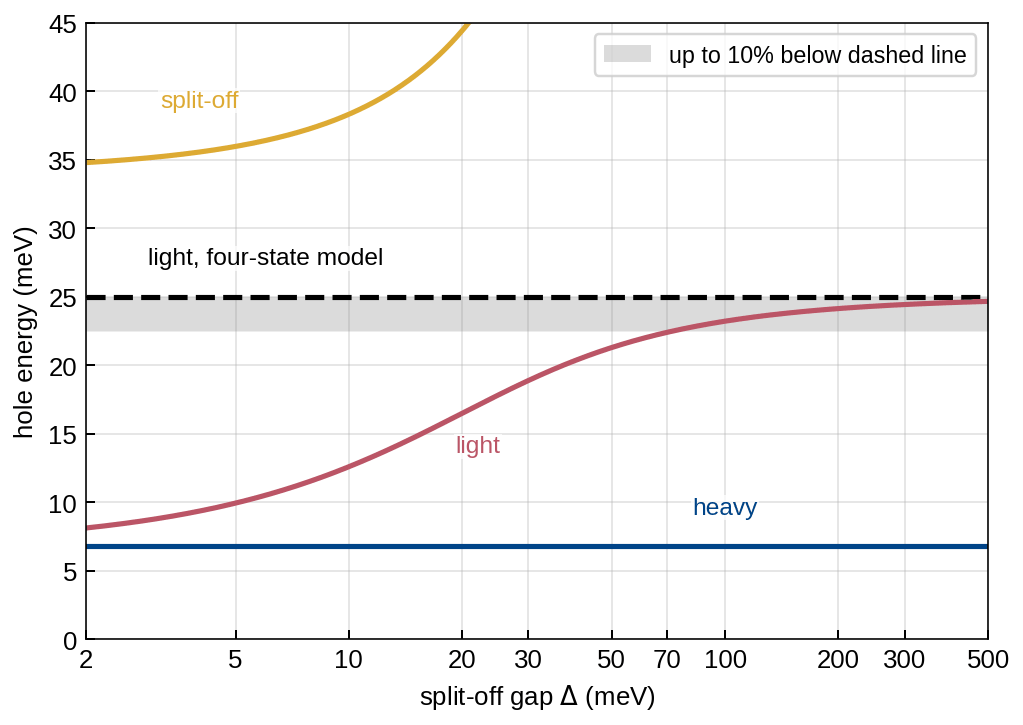

**Exercise**

You have a hole-transport code that keeps only the four states at the top of the valence band: two heavy and two light. The split-off band, lying a gap $\Delta$ away, is left out. You want to know in which materials the code can be trusted.

The solid curves come from a spherical band model that includes the split-off states. Hole energies are counted as positive from the band top, and the wave number is fixed at $k_0 = 0.24\ \mathrm{nm^{-1}}$. The dashed line is the light-hole energy in the four-state model. The band parameters are round model values, not those of a particular crystal.

Your tolerance is that no hole energy may lie more than 10% below its four-state value. Three candidate materials share these band parameters and have $\Delta = 120$, 200 and 400 meV.

1. Your holes reach wave numbers up to $2k_0$. Which candidates can you use?
2. Suppose that only the 200 meV material can be grown. Up to what wave number may you use the code?

**Solution**

*Which band sets the limit?* The heavy line is flat: in this model heavy holes do not mix with the split-off band, so they allow any gap. The light curve bends because light and split-off states mix and repel each other, which pushes the light energy down. The test is therefore whether the light curve lies inside the grey band.

*From $k_0$ to $2k_0$.* Apart from $\Delta$, every term in the model grows as $k^2$. Doubling $k$ multiplies those terms by 4. If $\Delta$ were also multiplied by 4, all energies would simply be 4 times larger and the percentage error would stay the same. A material with gap $\Delta$ at $2k_0$ is thus read off the figure at $\Delta/4$.

**1.** Look at the light curve above 30, 50 and 100 meV. At the first two positions it runs below the grey band; at the third it is inside. For the 200 meV material the reading is about 21 meV against 25 meV, an error of about 15%. Only the 400 meV material passes, although all three would pass at $k_0$.

**2.** Find where the light curve enters the grey band: just to the right of the 70 meV mark. This is the smallest gap allowed at $k_0$. Since the required gap grows as $k^2$,

$$
k_{\max} \approx k_0\sqrt{\frac{200}{70}} \approx 1.7\,k_0 \approx 0.4\ \mathrm{nm^{-1}}.
$$

*A rule for choosing.* At the entry point the gap is nearly three times the dashed-line energy, and the scaling keeps this ratio for every $k$. With these band parameters, take the largest four-state light-hole energy in your simulation and require a split-off gap about three times as large. For other band parameters the ratio must be found anew.